A missing electron in an oxide can be shared by several oxygens or settle mainly on one. Hopping, of strength $t$, favours sharing. Lattice relaxation contributes $-\tfrac12\lambda\sum_i n_i^2$, where $n_i$ is the share on oxygen $i$, and favours concentration. An approximate density functional adds a spurious $+\tfrac12K\sum_i n_i^2$, with $K$ taken as linear in the exact-exchange fraction $\alpha$. The figure shows the lowest-energy state of a model with four equivalent oxygens, all coupled by the same $t$, whose sign makes the evenly shared hole the favourite of hopping. Its parameters are illustrative, not fitted to a particular oxide. The lattice energy $\lambda$ is the same for both curves and appears on neither axis, yet it can be recovered.

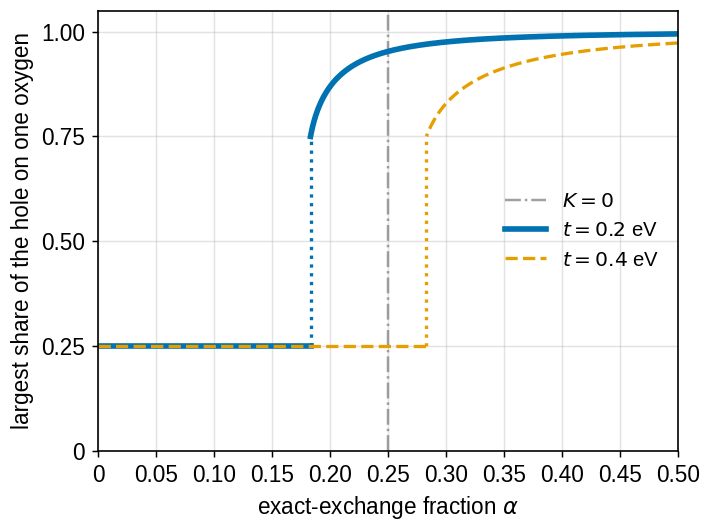

Start at the top of either dotted riser. Read the leading share there and divide the remainder equally among the other three oxygens. Compared with even sharing, this state loses exactly $t$ in hopping energy and gains $(\lambda-K)/6$ from the other two terms. The two states are level at the jump, so

$$\lambda-K=6t.$$

Since $K$ is linear in $\alpha$, the position of the jump moves linearly with $t$. Now look at where the grey line cuts the interval between the two risers. Measure its distance from the blue riser as a fraction of the whole interval, and go the same fraction of the way from $t=0.2$ to $0.4$ eV. You arrive close to one third of an electronvolt: the hopping for which the jump would fall exactly on the grey line. There $K=0$, and the condition reduces to

$$\lambda=6t\approx 2\ \text{eV}.$$

Reading each riser to within 0.005 in $\alpha$ fixes this to about 0.1 eV. Neither the dielectric constant nor the rate at which $K$ falls with $\alpha$ was needed; two jumps and the line of zero spurious curvature suffice.